Constant interface concentration under a parabolically growing oxide mask

1. Premises and conventions

A dopant enters an oxide through its outer face while the oxide grows into silicon. We seek the concentration at the buried interface and the dose that passes the mask.

Concentrations are per unit volume of the layer concerned and doses are per unit area. Fluxes J count positive into the wafer. We write erf z = (2/√π) ∫ exp(−u²) du, taken from 0 to z, and erfc z = 1 − erf z.

P1. The geometry is planar and the temperature constant. At t = 0 the silicon is a bare, undoped half-space.

P2. The oxide thickness is s = √(Bt) from t = 0 on, with constant B > 0. New oxide forms at the interface, and each unit of oxide thickness consumes a thickness a > 0 of silicon. Oxide already formed moves as a rigid body. None is added or removed at the outer face.

P3. The dopant is dilute: it obeys Fick's law with constant diffusivities D_ox and D_Si, feels no drift field, and changes neither B nor a.

P4. For t > 0 the source holds the concentration just inside the outer face of the oxide at C0 > 0.

P5. The interface is in local equilibrium, with a constant segregation coefficient k = C_Si/C_ox > 0. It neither stores nor destroys dopant.

P6. Concentrations are bounded. Concentration and flux vanish deep in the silicon, and the integral of |C| over both layers is finite and tends to zero as t → 0.

Let Ci(t) be the concentration on the oxide side of the interface. Its constancy is not assumed; it will be proved.

2. Equations in the two layers

Give each layer a coordinate at rest in its own material, so that neither diffusion equation has a convective term.

Oxide: x is the depth below the outer face. By P2 each oxide element keeps its x. The interface lies at x = s.

Silicon: y is the depth below the original silicon surface. The interface lies at y = as.

The two are related by x = y + (1 − a)s. By P3,

∂C_ox/∂t = D_ox ∂²C_ox/∂x² for 0 < x < s,
∂C_Si/∂t = D_Si ∂²C_Si/∂y² for y > as.   (1)

By P4, P5 and P6,

C_ox(0, t) = C0,  C_ox(s, t) = Ci,
C_Si(as, t) = kCi,  C_Si(∞, t) = 0.   (2)

3. Balance at the moving interface

The diffusive fluxes at the interface, each in the rest frame of its layer, are

J_ox = −D_ox ∂C_ox/∂x at x = s,
J_Si = −D_Si ∂C_Si/∂y at y = as.

A plane that moves at speed v through a material is crossed by the flux J − Cv. The interface moves at ds/dt relative to the oxide and at a ds/dt relative to the silicon. It stores nothing (P5), so the crossing fluxes on its two sides are equal:

J_ox − Ci ds/dt = J_Si − kCi a ds/dt.   (3)

Rearranged, with the growth law inserted,

J_ox − J_Si = (1 − ka) Ci ds/dt,  ds/dt = √B/(2√t).   (4)

The right side is the dopant cost of conversion. In a time dt, oxide holding Ci ds replaces silicon holding kCi a ds. For ka < 1 diffusion must supply the difference. For ka > 1 the conversion releases dopant, which diffusion must carry off.

4. There is at most one solution

Let w be the difference of two solutions. The problem is linear, so w obeys (1), (2) and (3) with C0 = 0. Let N(t) be the integral of w over the parts of both layers where w > 0.

The content of an interval on which w > 0 changes through the crossing fluxes at its ends. There are three kinds of end.

(a) An end where w = 0, the outer face included. Its motion contributes nothing, because w vanishes there. Since w falls towards that end, the diffusive flux is outward or zero.

(b) The interface, with w > 0 on it. Because k > 0, w is then positive on both sides. By (3), what leaves one layer enters the other, and the two contributions cancel.

(c) An end at infinite depth. The flux there is zero by P6.

Intervals appear and vanish with zero content, so N cannot increase. But N ≥ 0, and N → 0 as t → 0 by P6. Hence N = 0 and w ≤ 0. The same argument for −w gives w ≥ 0. Thus w = 0.

5. Scaling makes Ci constant

Take a solution and any λ > 0, and form

C_ox(λx, λ²t) and C_Si(λy, λ²t).

These functions obey (1), since both sides gain the factor λ². The parabolic law gives s(λ²t) = λs(t), so the interface maps onto itself and the conditions (2) keep their form. In (4) the fluxes gain a factor λ. So does the right side, because ds/dt at time t is λ times its value at time λ²t. P6 is preserved as well.

The scaled pair therefore solves the same problem, and by section 4 it equals the original pair. At the interface this says

Ci(λ²t) = Ci(t) for every λ > 0.

Any two positive times are connected by some λ. Hence Ci is constant for t > 0.

Choosing λ proportional to 1/√t shows further that each profile is a function of a single variable:

ξ = x/(2√(D_ox t)) in the oxide,
η = y/(2√(D_Si t)) in the silicon.

In these variables the interface stands still, at ξ = p and η = r, with

p = √(B/(4D_ox)),  r = a√(B/(4D_Si)).   (5)

6. Profiles

Put C_ox = f(ξ). Then ∂C_ox/∂t = −ξf′/(2t) and D_ox ∂²C_ox/∂x² = f″/(4t), so (1) becomes

f″ + 2ξf′ = 0.

One integration gives f′ ∝ exp(−ξ²). A second gives a constant plus a multiple of erf ξ. The same holds for the silicon with η in place of ξ. The four conditions (2) fix the four constants:

C_ox = C0 − (C0 − Ci) erf ξ / erf p for 0 ≤ ξ ≤ p,   (6)

C_Si = kCi erfc η / erfc r for η ≥ r.   (7)

Differentiate, using d(erf z)/dz = (2/√π) exp(−z²), and evaluate at the interface:

J_ox = (C0 − Ci) G/√t,  J_Si = kCi H/√t,   (8)

where

G = √(D_ox/π) exp(−p²)/erf p,
H = √(D_Si/π) exp(−r²)/erfc r.   (9)

Both G and H have the dimension of √B, length per square root of time.

7. The interface concentration

Insert (8) in (4). Every term carries the factor 1/√t, which cancels:

(C0 − Ci) G − kCi H = (1 − ka) Ci √B/2.   (10)

Solving for Ci gives the result, valid under P1 to P6:

Ci = C0 G/[G + kH + √B(1 − ka)/2].   (11)

The silicon side of the interface stays at kCi.

For ka > 1 the last term in the bracket is negative, so we must check that the bracket cannot vanish. Let ierfc r be the integral of erfc z from r to ∞. It is positive because its integrand is. Integration by parts gives

ierfc r = exp(−r²)/√π − r erfc r.

By (5), a√B/2 = r√D_Si. Therefore

H − a√B/2 = √D_Si ierfc r / erfc r > 0.   (12)

Now divide the numerator and denominator of (11) by √B/2, which equals p√D_ox. Define

g = 2G/√B = exp(−p²)/(√π p erf p),
h = 2H/√B = a exp(−r²)/(√π r erfc r).

Then

Ci/C0 = g/[g + 1 + k(h − a)],   (13)

and h > a by (12). All three terms g, 1 and k(h − a) are positive. Three consequences follow.

• 0 < Ci < C0 for every k > 0.

• Ci/C0 < g. Since g contains exp(−p²), the interface value is exponentially small when B is large compared with 4D_ox.

• g falls as p rises, so at fixed B, D_Si, k and a the value Ci rises monotonically with D_ox.

8. Doses and the leakage ratio

Integrate (7) from y = as to infinity and use (12):

Q_Si = 2kCi √(D_Si t) ierfc r / erfc r = k(h − a) Ci s.   (14)

The integral of erf z from 0 to p is p erf p + [exp(−p²) − 1]/√π. With it, (6) gives the dose in the oxide:

Q_ox = Ci s + (C0 − Ci) g [exp(p²) − 1] s.   (15)

The flux through the outer face is (C0 − Ci) G exp(p²)/√t. Its time integral is the dose supplied:

Q_in = (C0 − Ci) g exp(p²) s.   (16)

Equation (10) can be written (C0 − Ci) g = Ci [1 + k(h − a)], which is the statement Q_ox + Q_Si = Q_in. Dopant is conserved. Each dose grows as √t and vanishes as t → 0, so P6 is met. Thus (6), (7) and (11) form a solution, and by section 4 it is the unique one.

For a reference without a mask, let B → 0 at fixed t. Then erf p approaches 2p/√π, so G grows as D_ox/√B, while H tends to √(D_Si/π). By (11), Ci → C0. The silicon profile becomes kC0 erfc η, with the dose

Q_ref = 2kC0 √(D_Si t/π).

Define the leakage ratio M = Q_Si/Q_ref. From (14),

M = (Ci/C0) √π ierfc r / erfc r.   (17)

M does not depend on time: the growing mask passes the same fraction of the reference dose at every stage. The factor after Ci/C0 does not contain D_ox, so M too rises monotonically with D_ox.

9. Illustration: dilute phosphorus during wet oxidation

Phosphorus is supplied at C0 = 10¹⁷ cm⁻³ during a wet oxidation at 1000 °C that lasts 3600 s. The temperature enters through the constants of the model, for which we assume

B = 8 × 10⁻¹³ cm²/s,
D_ox = 10⁻¹⁴ cm²/s,
D_Si = 2 × 10⁻¹⁴ cm²/s,
k = 10,  a = 0.44.

The results below belong to this model and are not measured properties of phosphorus in oxide or silicon.

The final oxide thickness is s = 537 nm, and 236 nm of silicon is consumed. From (5), p = 4.47 and r = 1.39. The three terms in the bracket of (11), each divided by √B/2, are

g = 2.60 × 10⁻¹⁰,  kh = 5.24,  1 − ka = −3.40.

Here ka > 1, so the conversion of silicon releases dopant. The sum of the three terms is 1.84, positive as (12) requires. Hence

Ci/C0 = 1.41 × 10⁻¹⁰.

Throughout the oxidation the oxide side of the interface stays at Ci = 1.41 × 10⁷ cm⁻³ and the silicon side at kCi = 1.41 × 10⁸ cm⁻³.

By the end, the dose supplied is Q_in = 6.77 × 10¹¹ cm⁻², of which Q_Si = 638 cm⁻² lies in the silicon. The reference dose is Q_ref = 9.57 × 10¹² cm⁻², so M = 6.67 × 10⁻¹¹.

The table repeats the calculation for a lower and a higher assumed D_ox, with the other constants unchanged.

D_ox (cm²/s) | p² | log₁₀(Ci/C0) | log₁₀ M
10⁻¹⁵ | 200 | -88.5 | -88.8
10⁻¹⁴ | 20 | -9.9 | -10.2
10⁻¹³ | 2 | -1.5 | -1.9

Suppose the mask must keep M below 0.001. Solving (13) and (17) for this value gives p = 2.06. Since M rises with D_ox, the model mask meets the requirement, for any oxidation time, if D_ox = B/(4p²) is below 4.70 × 10⁻¹⁴ cm²/s.

A steep rise at small D_ox, set by the factor exp(−p²), carries M from 6.67 × 10⁻¹¹ at D_ox = 10⁻¹⁴ cm²/s to the limit 0.001 at only 4.7 times that diffusivity. The figure shows M, Ci/C0 and the bound g against D_ox, with B = 8 × 10⁻¹³ cm²/s, D_Si = 2 × 10⁻¹⁴ cm²/s, k = 10 and a = 0.44 held fixed. At large D_ox the bound keeps growing, while Ci/C0 levels off towards 1 and M towards 0.47, the factor after Ci/C0 in (17).

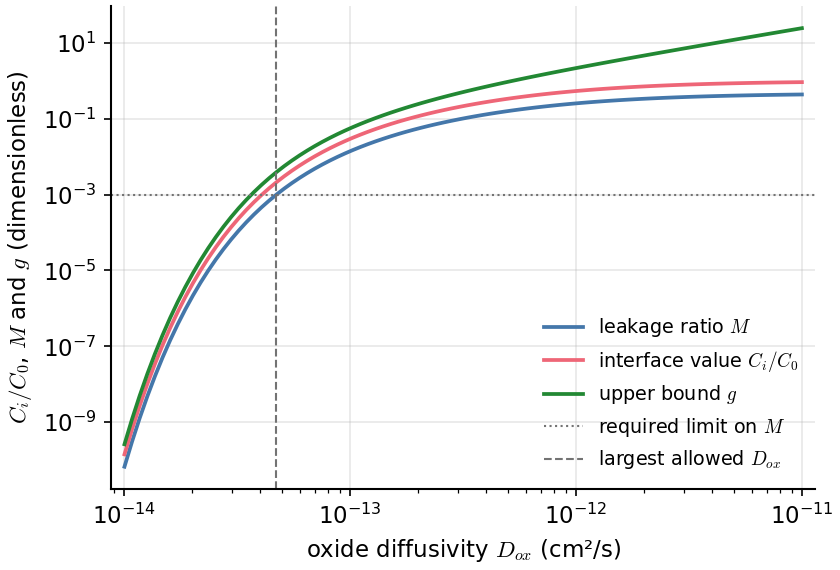

